# Phase shift, displaced charge and Anderson's compensation theorem

**Problem.** A cobalt impurity in a copper wiring line is modelled by one nondegenerate d orbital coupled to the sp band by an energy-dependent hybridisation. (a) Express the change in the total density of states through a phase shift. (b) Separate the displaced charge into its d and conduction parts. (c) Prove that the conduction part vanishes for constant hybridisation. (d) Evaluate both parts for an assumed Lorentzian hybridisation.

## Premises and conventions

The temperature is zero, and the Fermi energy $E_F$ is that of the host. "Change" means the system with the d orbital minus the host without it. Charge is counted in electrons.

The repulsion $U n_{d\uparrow}n_{d\downarrow}$ is treated in the mean-field approximation. Each spin $\sigma$ then has the quadratic Hamiltonian

$$H_\sigma=\sum_k\varepsilon_k c^\dagger_{k\sigma}c_{k\sigma}+\varepsilon_\sigma d^\dagger_\sigma d_\sigma+\sum_k\left(V_k c^\dagger_{k\sigma}d_\sigma+\text{h.c.}\right),\qquad \varepsilon_\sigma=\varepsilon_d+U\langle n_{d,-\sigma}\rangle .$$

The additive constant of the mean-field decoupling shifts no one-particle level and is omitted. The hybridisation function is

$$\Sigma(z)=\sum_k\frac{|V_k|^2}{z-\varepsilon_k},\qquad \Sigma(\omega+i0^+)=\Lambda(\omega)-i\Delta(\omega),\qquad \Delta(\omega)=\pi\sum_k|V_k|^2\delta(\omega-\varepsilon_k).$$

The band is a continuum. It is assumed that $\Lambda$ and $\Delta$ are differentiable, that $\Delta(\omega)>0$ at every real $\omega$, and that $\Sigma(\omega)/\omega\to0$ for $\omega\to-\infty$. A prime denotes $d/d\omega$.

## (a) Total density of states and phase shift

**Step 1: Green functions.** The d column of $(z-H_\sigma)G=1$ reads

$$(z-\varepsilon_\sigma)G_{dd}-\sum_kV_k^*G_{kd}=1,\qquad (z-\varepsilon_k)G_{kd}=V_kG_{dd}.$$

Eliminating $G_{kd}$ gives

$$G_{dd}\equiv G_d(z)=\frac{1}{z-\varepsilon_\sigma-\Sigma(z)} .$$

The column of a band state $k'$ reads

$$(z-\varepsilon_k)G_{kk'}=\delta_{kk'}+V_kG_{dk'},\qquad (z-\varepsilon_\sigma)G_{dk'}=\sum_kV_k^*G_{kk'} .$$

Inserting the first equation into the second gives $G_{dk'}=G_dV_{k'}^*/(z-\varepsilon_{k'})$. The diagonal band element is therefore

$$G_{kk}=\frac{1}{z-\varepsilon_k}+\frac{|V_k|^2}{(z-\varepsilon_k)^2}\,G_d .$$

**Step 2: Trace.** Differentiating the hybridisation function gives $\Sigma'(z)=-\sum_k|V_k|^2/(z-\varepsilon_k)^2$. Summing the second term of $G_{kk}$ over $k$ thus gives $-G_d\Sigma'$. Adding the d element,

$$\operatorname{Tr}G-\operatorname{Tr}G_0=G_d\,(1-\Sigma')=\frac{d}{dz}\ln\left[z-\varepsilon_\sigma-\Sigma(z)\right].$$

**Step 3: Phase.** On the real axis, approached from above, define

$$D(\omega)=G_d^{-1}=a+i\Delta,\qquad a(\omega)=\omega-\varepsilon_\sigma-\Lambda(\omega).$$

Since $\operatorname{Im}D=\Delta>0$, $D$ has no real zero, so there is no bound state to add. One may write $D=-|D|e^{-i\delta_\sigma}$ with $0<\delta_\sigma<\pi$. Comparing real and imaginary parts gives $\cos\delta_\sigma=-a/|D|$ and $\sin\delta_\sigma=\Delta/|D|$, so

$$\boxed{\delta_\sigma(\omega)=\operatorname{arccot}\frac{\varepsilon_\sigma+\Lambda(\omega)-\omega}{\Delta(\omega)}},\qquad \operatorname{arccot}x=\frac{\pi}{2}-\arctan x .$$

Because $\ln D=\ln|D|+i(\pi-\delta_\sigma)$, the density of states changes by

$$\boxed{\Delta\rho_\sigma(\omega)=-\frac1\pi\operatorname{Im}\frac{d\ln D}{d\omega}=\frac1\pi\frac{d\delta_\sigma}{d\omega}} .$$

**Step 4: Why $\delta_\sigma$ is a scattering phase.** At energy $E$ the orbital couples to one band combination,

$$|E\rangle=\sqrt{\pi/\Delta(E)}\,\sum_kV_k\,\delta(E-\varepsilon_k)|k\rangle .$$

It satisfies $\langle E|E'\rangle=\delta(E-E')$, and its coupling to the orbital is $\sqrt{\Delta(E)/\pi}$. The on-shell T-matrix element is therefore $(\Delta/\pi)G_d$, and

$$S=1-2\pi i\,\frac{\Delta}{\pi}\,G_d=\frac{D-2i\Delta}{D}=\frac{D^*}{D}=e^{2i\delta_\sigma}.$$

## (b) Displaced charge

For $\omega\to-\infty$, $\Sigma/\omega\to0$ gives $-a/|D|\to1$, hence $\delta_\sigma\to0$. Integrating $\Delta\rho_\sigma$ over the occupied energies gives

$$\boxed{N_\sigma=\int_{-\infty}^{E_F}\Delta\rho_\sigma\,d\omega=\frac{\delta_\sigma(E_F)}{\pi}} .$$

The trace in Step 2 has two parts. The d part is

$$\rho_{d\sigma}=-\frac1\pi\operatorname{Im}G_d=\frac1\pi\frac{\Delta}{a^2+\Delta^2}.$$

For the conduction part, insert $G_d=(a-i\Delta)/(a^2+\Delta^2)$ and $\Sigma'=\Lambda'-i\Delta'$:

$$\Delta\rho_{c\sigma}=-\frac1\pi\operatorname{Im}\left[-G_d\Sigma'\right]=-\frac1\pi\,\frac{a\,\Delta'+\Delta\,\Lambda'}{a^2+\Delta^2}.$$

With $n_{d\sigma}$ and $n_{c\sigma}$ the integrals of these two densities up to $E_F$,

$$\frac{\delta_\sigma(E_F)}{\pi}=n_{d\sigma}+n_{c\sigma}.$$

The phase shift at $E_F$ thus fixes the sum of the two charges.

## (c) Compensation theorem

Let the hybridisation be constant: $\sum_k|V_k|^2(\dots)$ becomes $(\Delta_0/\pi)\int_{-\infty}^{\infty}d\varepsilon\,(\dots)$. For $\operatorname{Im}z>0$,

$$\Sigma'(z)=-\frac{\Delta_0}{\pi}\int_{-\infty}^{\infty}\frac{d\varepsilon}{(z-\varepsilon)^2}=-\frac{\Delta_0}{\pi}\left[\frac{1}{z-\varepsilon}\right]_{-\infty}^{\infty}=0 .$$

Hence $\Delta\rho_{c\sigma}(\omega)=0$ at every energy. With symmetric integration limits $\Lambda=0$, so $\Sigma=-i\Delta_0$, and

$$\boxed{n_{c\sigma}=0,\qquad n_{d\sigma}=\frac{\delta_\sigma(E_F)}{\pi}=\frac1\pi\operatorname{arccot}\frac{\varepsilon_\sigma-E_F}{\Delta_0}} .$$

This is Anderson's compensation theorem: the conduction electrons carry no net displaced charge. Summing over spin with weights $\pm1$ shows that they carry no net displaced spin either.

## (d) Numerical illustration: model of Co in Cu

Set $E_F=0$ and assume a Lorentzian hybridisation with centre $\omega_0$, half-width $W$ and peak value $\Delta_0$:

$$\Sigma(\omega)=\frac{\Delta_0W}{\omega-\omega_0+iW},\qquad \Lambda=\frac{\Delta_0W(\omega-\omega_0)}{(\omega-\omega_0)^2+W^2},\qquad \Delta=\frac{\Delta_0W^2}{(\omega-\omega_0)^2+W^2}.$$

These functions satisfy all the premises. The assumed parameters are $\Delta_0$ = 0.5 eV, $W$ = 4 eV and a centre 2 eV below $E_F$. The mean-field levels are also assumed: $\varepsilon_\uparrow$ lies 1 eV below $E_F$ and $\varepsilon_\downarrow$ lies 0.8 eV above it.

**Phase shifts.** At the Fermi energy, $\Lambda(0)$ = 0.200 eV and $\Delta(0)$ = 0.400 eV. The boxed arccotangent formula then gives $\delta_\sigma(0)$, and dividing by $\pi$ gives $N_\sigma$.

**Separate charges.** Numerical integration of $\rho_{d\sigma}$ and $\Delta\rho_{c\sigma}$ from $-\infty$ to $0$ gives the last two columns.

| Spin | $\delta_\sigma(0)$ (rad) | $N_\sigma=\delta_\sigma(0)/\pi$ | $n_{d\sigma}$ | $n_{c\sigma}$ |
|---|---|---|---|---|
| up | 2.6779 | 0.8524 | 0.8923 | -0.0399 |
| down | 0.3805 | 0.1211 | 0.1260 | -0.0048 |

In both rows the d and conduction charges add up to the phase-shift result. The conduction charge is negative for both spins, so $\delta_\sigma(0)/\pi$ is smaller than the d occupation.

The plot below shows both conduction charges as the half-width $W$ is increased from the assumed 4 eV, with $\Delta_0$ = 0.5 eV, the centre 2 eV below $E_F$ and the levels $\varepsilon_\uparrow$ and $\varepsilon_\downarrow$ held fixed. Both charges approach zero as the hybridisation becomes flat on the scale of the level energies, which is the limit of the compensation theorem.

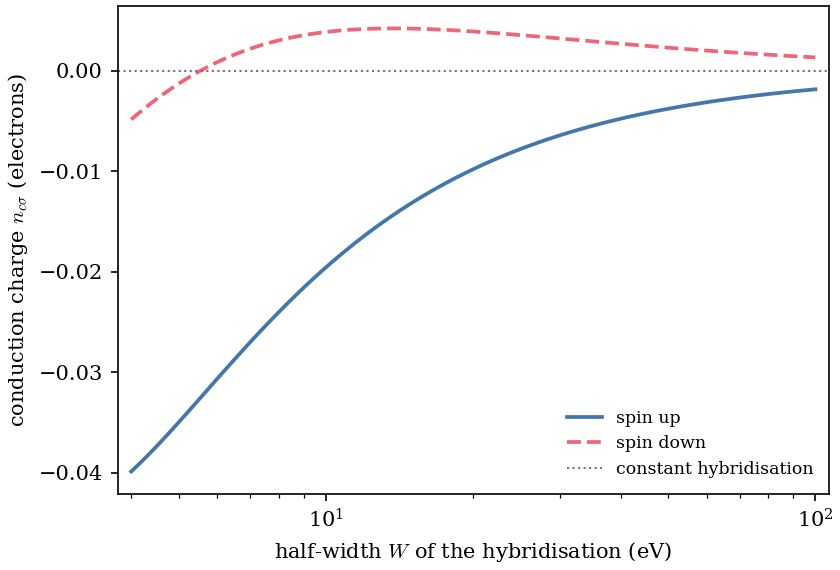

**Mean-field consistency.** Subtracting the two level equations gives

$$U=\frac{\varepsilon_\downarrow-\varepsilon_\uparrow}{n_{d\uparrow}-n_{d\downarrow}},\qquad \varepsilon_d=\varepsilon_\uparrow-U n_{d\downarrow}.$$

The assumed levels are therefore self-consistent for $U$ = 2.35 eV and $\varepsilon_d$ = −1.30 eV.

**Result.** The model impurity displaces $N_\uparrow+N_\downarrow$ = 0.9735 electrons in total: 1.0183 in the d orbital and -0.0447 in the band. The d spin imbalance $n_{d\uparrow}-n_{d\downarrow}$ is 0.7663, while the total imbalance $N_\uparrow-N_\downarrow$ is 0.7313. The energy dependence of the hybridisation thus leaves a conduction-electron polarisation opposite to the d moment.